STEP RESPONSE AND RINGING OF A RING MODULATOR: PROBLEMS WITH SOLUTIONS

Conventions and premises

A ring with one resonance is coupled to one bus waveguide. Optical fields vary as e^(−iωt). The laser has fixed frequency ω_L and constant amplitude s, with |s|² the input power. In the frame rotating at ω_L the ring field is a(t), with |a|² the stored energy. The detuning is Δ = ω_L − ω₀, where ω₀ is the resonance frequency of the ring.

The field obeys

  da/dt = (iΔ − γ)a + κs,  s_out = s − κa,  (1)

with γ = γᵢ + γₑ and κ = √(2γₑ). Here γᵢ > 0 is the amplitude decay rate due to loss inside the ring, and γₑ > 0 is the rate due to the bus. The reference phases are chosen so that κ is real. The drive changes Δ instantly at t = 0 and leaves γᵢ and γₑ unchanged. The quality factor is Q = ω₀/(2γ).

PROBLEM 1. Steady state and energy balance

(a) Find the steady field, the linewidth and the steady amplitude transmission r = s_out/s.
(b) Show that (1) conserves energy apart from the internal loss.

Solution

(a) Setting da/dt = 0 gives

  a = κs/(γ − iΔ),  |a|² = 2γₑ|s|²/(γ² + Δ²).

The stored energy falls to half its resonant value at Δ = ±γ. The full linewidth is therefore 2γ in angular frequency, which equals ω₀/Q. The transmission is

  r = 1 − 2γₑ/(γ − iΔ) = (γᵢ − γₑ − iΔ)/(γ − iΔ).  (2)

It vanishes when both Δ = 0 and γᵢ = γₑ. The second condition is called critical coupling.

(b) From the first part of (1),

  d|a|²/dt = 2 Re(a* da/dt) = −2γ|a|² + 2κ Re(a*s).

From the second part,

  |s|² − |s_out|² = 2κ Re(a*s) − 2γₑ|a|².

Eliminating Re(a*s) gives

  |s|² − |s_out|² = d|a|²/dt + 2γᵢ|a|².  (3)

The power missing from the output is stored or lost inside the ring.

PROBLEM 2. Field after a sudden change of detuning

For t < 0 the ring is in its steady state at detuning Δ₁. At t = 0 the detuning jumps to Δ₂. Find a(t) for t > 0 and the optical frequency of the transient part.

Solution

Let a₁ and a₂ be the steady fields at Δ₁ and Δ₂. For t > 0, a₂ satisfies (iΔ₂ − γ)a₂ + κs = 0. Subtracting this from (1) leaves

  d(a − a₂)/dt = (iΔ₂ − γ)(a − a₂).

The right side of (1) stays finite during the jump, so a is continuous and a(0) = a₁. Hence

  a(t) = a₂ + (a₁ − a₂) e^((iΔ₂ − γ)t).  (4)

The old detuning enters through the starting value a₁, while the exponent contains the new detuning.

In the laboratory frame the transient varies as e^(−iω_L t) e^(iΔ₂t) = e^(−i(ω_L − Δ₂)t), apart from its decay. Its frequency is ω_L − Δ₂, the new resonance frequency of the ring. The driven part a₂ stays at the laser frequency.

PROBLEM 3. Output power

(a) Find the normalized output power T(t) = |s_out|²/|s|² for t > 0.
(b) State for which steps it contains an oscillating term.

Solution

(a) Let r₁ and r₂ be the values of (2) at Δ₁ and Δ₂. Since s_out is linear in a, (4) gives

  s_out/s = r₂ + (r₁ − r₂) e^((iΔ₂ − γ)t),

  r₁ − r₂ = 2iγₑ(Δ₂ − Δ₁)/[(γ − iΔ₁)(γ − iΔ₂)].  (5)

Taking the squared modulus,

  T(t) = |r₂|² + |r₁ − r₂|² e^(−2γt) + 2|r₂||r₁ − r₂| e^(−γt) cos(Δ₂t + φ),  (6)

where φ is the phase of r₂*(r₁ − r₂).

The three terms have separate origins:
– the first is the new steady power;
– the second is the power of the transient alone, which decays at 2γ without oscillating;
– the third is the interference of transient and steady output, which beats at the ordinary frequency |Δ₂|/(2π) and decays at γ.

(b) For Δ₂ ≠ 0 the numerator of (2) has a nonzero imaginary part, so r₂ ≠ 0. By (5), r₁ ≠ r₂ whenever Δ₁ ≠ Δ₂. The output therefore contains the beat if and only if Δ₂ ≠ 0 and Δ₂ ≠ Δ₁.

For a step that ends on resonance, Δ₂ = 0, the third term of (6) is a plain exponential with rate γ. At critical coupling it vanishes, because r₂ = 0.

PROBLEM 4. Overshoot at critical coupling

Take γᵢ = γₑ = γ/2 and a step from Δ₁ = 0 to Δ₂ ≠ 0. Let x = γt and d = |Δ₂|/γ.

(a) Find T.
(b) Locate the highest peak and the lowest dip after it.
(c) Find T for the reverse step.

Solution

(a) Here r₁ = 0, so s_out/s = r₂(1 − e^((iΔ₂ − γ)t)). With |r₂|² = d²/(1 + d²),

  T = [d²/(1 + d²)] F(x),  F(x) = 1 − 2e^(−x) cos(dx) + e^(−2x).  (7)

(b) Differentiation gives

  F′ = 2e^(−2x) k(x),  k(x) = e^x[cos(dx) + d sin(dx)] − 1,

  k′ = (1 + d²) e^x cos(dx),  k(0) = 0.

The sign of k follows interval by interval:
– k rises from zero until dx = π/2, then falls until dx = 3π/2. At dx = π it equals −e^(π/d) − 1 < 0. It therefore has one zero x_p between π/(2d) and π/d, where F has a maximum.
– k rises again from dx = 3π/2 to 5π/2. At dx = 2π it equals e^(2π/d) − 1 > 0. It therefore has one zero x_m between 3π/(2d) and 2π/d, where F has a minimum. From there F rises at least until x = 5π/(2d).

Both points satisfy

  cos(dx) + d sin(dx) = e^(−x).  (8)

Because the cosine lies between −1 and 1,

  (1 − e^(−x))² ≤ F(x) ≤ (1 + e^(−x))².  (9)

The upper bound is reached at x = π/d and decreases afterwards, so no later value exceeds F(x_p). The lower bound is reached at x = 2π/d and increases afterwards, so no value after the peak lies below F(x_m). In particular,

  F(x_p) ≥ (1 + e^(−π/d))² > 1.

Every such step overshoots its final level.

(c) For the step from Δ₁ ≠ 0 to Δ₂ = 0, r₂ = 0 and

  T = [Δ₁²/(γ² + Δ₁²)] e^(−2γt).  (10)

This edge is monotonic.

PROBLEM 5. Silicon depletion ring switched by one linewidth

A silicon depletion ring has Q = 5000 and is driven by a laser of vacuum wavelength 1550 nm. It is modelled by (1) with assumed critical coupling. The laser starts on resonance, and the drive is assumed to lower ω₀ by one linewidth in an instantaneous step. Find:

(a) the rates and the beat frequency;
(b) the peak and the following dip;
(c) the times after which the opening and closing edges stay within a fraction ε = 0.05 of the full swing from their final levels.

Solution

(a) With ω₀ = ω_L = 2πc/λ before the step,

  γ = πc/(λQ) = 1.22 × 10¹¹ s⁻¹.

The field decay time is 1/γ = 8.23 ps, and the energy decay time is 1/(2γ) = 4.11 ps. One linewidth means Δ₂ = 2γ, so d = 2. This requires a relative resonance shift of 1/Q = 2.00 × 10⁻⁴.

The beat frequency is

  |Δ₂|/(2π) = γ/π = 38.7 GHz,

which equals the linewidth in ordinary frequency. During one beat period, π/γ = 25.9 ps, the beat amplitude falls by the factor e^(−π) = 0.0432.

(b) The final level is d²/(1 + d²) = 4/5. Equation (7) becomes

  T = (4/5)[1 − 2e^(−γt) cos(2γt) + e^(−2γt)].

Solving (8) in the two intervals found in Problem 4 gives:

  Peak: γt = 1.28, t = 10.5 ps, T = 1.23
  Dip: γt = 2.92, t = 24.0 ps, T = 0.724

At the peak the output power exceeds the input power. By (3), T > 1 requires −d|a|²/dt > 2γᵢ|a|², so the excess is supplied by energy stored before the step. That initial energy is 2γₑ|s|²/γ² = |s|²/γ, the energy the laser delivers in a time 1/γ.

(c) Opening edge. By (9), |F − 1| ≤ 2e^(−x) + e^(−2x). This bound is at most ε for

  x ≥ x_b = −ln(√(1 + ε) − 1) = 3.70.

At the dip, F lies below 1 − ε. From the dip, F rises at least until x = 5π/4, which is later than x_b. It therefore enters the band for good at the single root of F = 1 − ε between x_m and x_b:

  γt = 3.46, t = 28.4 ps.

Closing edge. The reverse step from Δ₁ = 2γ to zero, started from its steady state, follows (10):

  T = (4/5)e^(−2γt).

It reaches the fraction ε of the swing at

  t = ln(1/ε)/(2γ) = 12.3 ps.

The opening edge takes 2.31 times as long to settle.

The opening edge overshoots the input power and dips below its final level before settling, whereas the closing edge falls without ringing. Both are plotted as T against the time since their own step, for Q = 5000, λ = 1550 nm, critical coupling and a resonance shift of one linewidth.

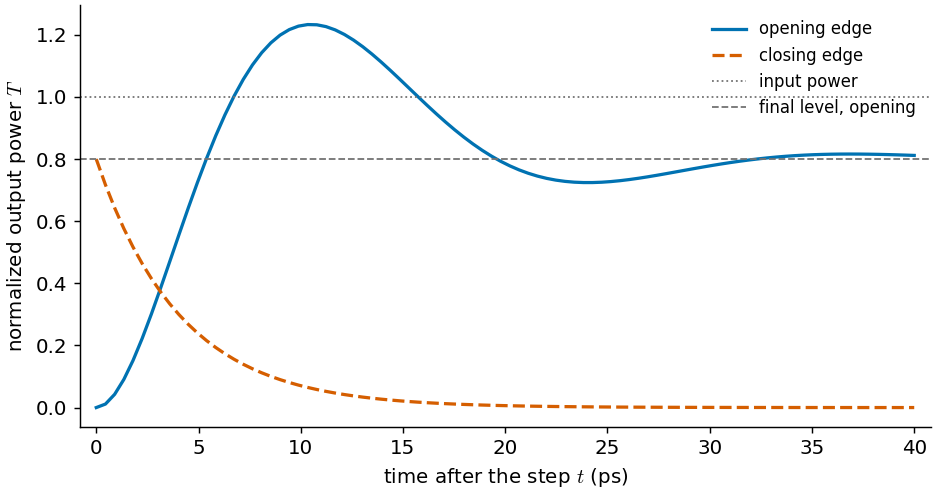

Both edges, each timed from its own step:

  γt | t in ps | T, opening | T, closing
  0 | 0 | 0 | 0.800
  1 | 8.23 | 1.153 | 0.108
  2 | 16.5 | 0.956 | 0.015
  3 | 24.7 | 0.725 | 0.002
  4 | 32.9 | 0.805 | 0

Result: after a step to Δ₂ ≠ 0 the output beats at |Δ₂|/(2π), with a beat amplitude that decays at γ and a further non-oscillating term that decays at 2γ. For this model ring, switching off resonance by one linewidth produces overshoot and ringing, while switching back onto resonance gives a single exponential with rate 2γ.